# Logarithmic ion gain in Gaussian-beam post-ionisation

I want the number of photoions that one laser pulse makes from a uniform sheet of sputtered neutrals, as a function of pulse energy. The centre of the beam saturates while the wings do not, so the answer needs an integral over the beam profile.

## Premises and conventions

1. The beam runs along $z$, and $r$ is the distance from its axis. The photon fluence (photons per unit area, integrated over the pulse) is
$$F(r)=F_0\,e^{-2r^2/w^2}.$$
So $w$ is the radius at which the intensity has dropped to $e^{-2}$ of its axial value. I take $w$ as constant over the length of beam that crosses the neutrals.
2. The neutrals have areal density $n_A$, counted along $z$ and referred to the plane perpendicular to the beam. It is uniform over this plane. I treat an unbounded plane first and a disc later.
3. The neutrals stand still during the pulse, and they do not weaken the beam.
4. A neutral is ionised by one photon, with a constant cross-section $\sigma$. Each absorption gives one ion, which stays singly charged. No other process removes neutrals or ions during the pulse.

The dimensionless strength of the pulse is the on-axis product
$$s=\sigma F_0>0 .$$
I define the effective ionised area by $A=N_{\rm ion}/n_A$, where $N_{\rm ion}$ is the number of ions created. It is the area that would supply the same number of ions if every neutral within it were ionised and none outside.

## Step 1: ionisation at a fixed radius

Let $\varphi(r,t)$ be the photon flux and $q(r,t)$ the probability that a neutral at $r$ is still neutral. Premise 4 gives
$$\frac{\partial q}{\partial t}=-\sigma\varphi(r,t)\,q ,\qquad q=1\ \text{before the pulse}.$$
I divide by $q$ and integrate over the pulse. Since $\int\varphi\,dt=F(r)$, the final value is $q=e^{-\sigma F(r)}$, whatever the pulse shape in time. The ionised fraction is therefore
$$P(r)=1-e^{-\sigma F(r)}=1-\exp\!\left(-s\,e^{-2r^2/w^2}\right).$$

## Step 2: integration over the plane

A ring of radius $r$ and width $dr$ holds $n_A\,2\pi r\,dr$ neutrals. Summing the ions over all rings and dividing by $n_A$,
$$A=\int_0^\infty 2\pi r\left[1-\exp\!\left(-s\,e^{-2r^2/w^2}\right)\right]dr .$$
I use the local strength as the new variable:
$$u=s\,e^{-2r^2/w^2},\qquad \frac{du}{u}=-\frac{4r\,dr}{w^2},\qquad 2\pi r\,dr=-\frac{\pi w^2}{2}\,\frac{du}{u}.$$
The axis $r=0$ maps to $u=s$, and $r\to\infty$ maps to $u\to0$. The minus sign reverses the limits, so
$$A=\frac{\pi w^2}{2}\int_0^s\frac{1-e^{-u}}{u}\,du .$$
The integrand tends to 1 at $u=0$, so the integral converges.

## Step 3: closed form

Call the integral $J(s)$. I integrate by parts, with $\ln u$ as the antiderivative of $1/u$:
$$J(s)=\Big[(1-e^{-u})\ln u\Big]_0^s-\int_0^s e^{-u}\ln u\,du .$$
At the lower end $(1-e^{-u})\ln u$ behaves as $u\ln u$ and vanishes. For the remaining integral I use Euler's constant in the form
$$\gamma_E=-\int_0^\infty e^{-u}\ln u\,du$$
and the exponential integral
$$E_1(s)=\int_s^\infty\frac{e^{-u}}{u}\,du .$$
A second integration by parts gives the tail:
$$\int_s^\infty e^{-u}\ln u\,du=e^{-s}\ln s+E_1(s).$$
Hence
$$\int_0^s e^{-u}\ln u\,du=-\gamma_E-e^{-s}\ln s-E_1(s),$$
and
$$J(s)=(1-e^{-s})\ln s+\gamma_E+e^{-s}\ln s+E_1(s)=\ln s+\gamma_E+E_1(s).$$
The effective area is

$$\boxed{A(s)=\frac{\pi w^2}{2}\Big[\ln s+\gamma_E+E_1(s)\Big]}$$

## Step 4: weak and strong pulses

**Weak pulse.** I expand $1-e^{-u}$ in the integrand and integrate term by term:
$$J(s)=\sum_{k=1}^{\infty}\frac{(-1)^{k+1}s^k}{k\,k!}=s-\frac{s^2}{4}+\dots$$
The number of photons in the pulse is
$$N_{\rm ph}=\int_0^\infty 2\pi r\,F(r)\,dr=\frac{\pi w^2}{2}F_0 ,$$
so the leading term is $A\simeq\sigma N_{\rm ph}$. The yield starts out proportional to pulse energy and independent of $w$.

**Strong pulse.** For $u>s$ we have $1/u<1/s$, which bounds the exponential integral:
$$0<E_1(s)<\frac{e^{-s}}{s}.$$
For $s\gg1$ it drops out and leaves
$$A\simeq\frac{\pi w^2}{2}\left(\ln s+\gamma_E\right).$$
This is the area of a disc whose radius $r_*$ satisfies
$$r_*^2=\frac{w^2}{2}(\ln s+\gamma_E)\quad\Longleftrightarrow\quad \sigma F(r_*)=e^{-\gamma_E}.$$
The edge of the equivalent disc thus sits where the local strength is 0.561, and where a fraction 0.430 of the neutrals is ionised. A stronger pulse pushes this contour outward, and the Gaussian wing makes $r_*^2$ grow as the logarithm of the energy.

**Gain.** At fixed $w$ I multiply the pulse energy by $g>1$, which multiplies $s$ by $g$:
$$A(gs)-A(s)=\frac{\pi w^2}{2}\left[\ln g+E_1(gs)-E_1(s)\right]<\frac{\pi w^2}{2}\ln g .$$
The inequality holds because $E_1$ decreases with its argument. For $s\gg1$ the two sides agree up to the exponentially small $E_1$ terms. Each equal factor in energy then adds an equal area.

## Step 5: a neutral cloud of finite radius

On an unbounded plane $A$ grows without limit. For neutrals confined to a disc of radius $R$, centred on the beam, the integral over $u$ stops at the edge value
$$s_R=s\,e^{-2R^2/w^2}.$$
Then $A_R=(\pi w^2/2)\,[J(s)-J(s_R)]$. With $\ln(s/s_R)=2R^2/w^2$ this becomes
$$A_R=\pi R^2-\frac{\pi w^2}{2}\left[E_1(s_R)-E_1(s)\right].$$
As $s\to\infty$ at fixed $R$, both exponential integrals vanish and $A_R\to\pi R^2$: every neutral is ionised. The slope shows where the logarithm applies:
$$s\,\frac{dA_R}{ds}=\frac{\pi w^2}{2}\left(e^{-s_R}-e^{-s}\right).$$
It is close to $\pi w^2/2$ when $s\gg1$ and $s_R\ll1$, that is, with a saturated centre and an unsaturated cloud edge.

The area lost by cutting the plane down to the disc is $(\pi w^2/2)J(s_R)$. Since $(1-e^{-u})/u<1$ for $u>0$, this loss is below $(\pi w^2/2)s_R$.

## Step 6: the same photons in a wider beam

At fixed $N_{\rm ph}$ I write the unbounded-plane result as
$$A=\sigma N_{\rm ph}\,\frac{J(s)}{s},\qquad s=\frac{2\sigma N_{\rm ph}}{\pi w^2}.$$
The factor $J(s)/s$ is the mean of $(1-e^{-u})/u$ over the interval from 0 to $s$. Because
$$\frac{1-e^{-u}}{u}=\int_0^1e^{-ut}\,dt$$
decreases with $u$, this mean decreases with $s$. Widening the beam lowers $s$ and so raises $A$, towards the ceiling $\sigma N_{\rm ph}$. This conclusion needs the neutral sheet to extend well beyond the widened beam.

## Numerical illustration: silicon neutrals at 118 nm

I take a model cloud of silicon neutrals and an assumed one-photon cross-section $\sigma=$ 3 × 10⁻¹⁷ cm². The areas and ion counts below belong to this model. The other conditions are:

- pulse energy 5 × 10⁻⁶ J and duration 2 × 10⁻¹¹ s
- beam radius $w=$ 20 µm
- cloud radius $R=$ 100 µm and length along the beam 1 mm, centred on the waist
- areal density $n_A=$ 10⁸ cm⁻²

**Premises checked.** For an ideal Gaussian beam the radius grows from the waist as $w\sqrt{1+(z/z_R)^2}$, with $z_R=\pi w^2/\lambda$. At the ends of the cloud the fractional growth is 0.0011. The optical depth $\sigma n_A$ is 3.0 × 10⁻⁹. A neutral of mass 28 amu with an assumed kinetic energy of 5 eV moves 0.12 µm during the pulse, less than a hundredth of $w$. I therefore keep $w$, the fluence and the neutral positions fixed.

**Pulse strength.** The photon energy $hc/\lambda$ is 10.5 eV, so the pulse holds 2.97 × 10¹² photons. The axial fluence is
$F_0=2N_{\rm ph}/(\pi w^2)=$ 4.73 × 10¹⁷ cm⁻², which gives $s=$ 14.2.

**Yields.** I compare this pulse with two changes, each made separately:

| Case | $s$ | $A$ (µm²) | Ions per pulse |
|---|---|---|---|
| Original pulse | 14.2 | 2030 | 2030 |
| Twice the energy, same $w$ | 28.4 | 2460 | 2460 |
| Same energy, twice $w$ | 3.55 | 4650 | 4650 |

These entries use the unbounded-plane formula. The bound of Step 5 on the area lost in the finite cloud is largest for the wider beam, where it comes to 0.033 µm².

Doubling the energy multiplies the ion count by 1.21. The added area, 436 µm², matches $(\pi w^2/2)\ln2$ to within one part in a million. Doubling the beam radius at the original energy multiplies the count by 2.29. The ceiling $\sigma N_{\rm ph}$ for the original pulse energy is 8910 µm²; the original beam reaches a fraction 0.228 of it and the wider beam 0.522. In this model, spreading the existing photons gains more ions than doubling their number in the saturated beam.

Beams of radius 20 µm and 40 µm are compared with the ceiling $\sigma N_{\rm ph}$ over a range of pulse energies, for the unbounded plane with $\lambda=$ 118 nm and $\sigma=$ 3 × 10⁻¹⁷ cm² held fixed. Both areas start close to the ceiling, and the narrower beam falls away from it at lower energy. At the original pulse energy the narrower beam's curve has already flattened, and the wider beam lies well above it.

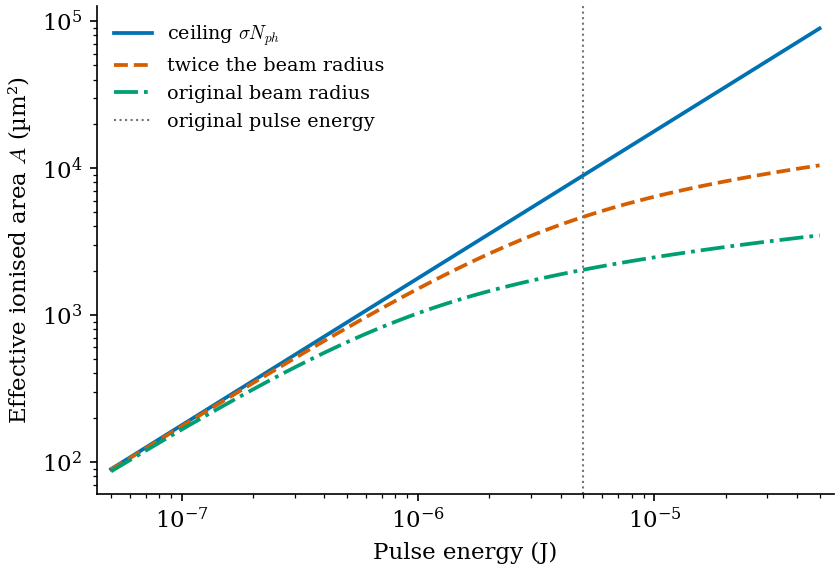

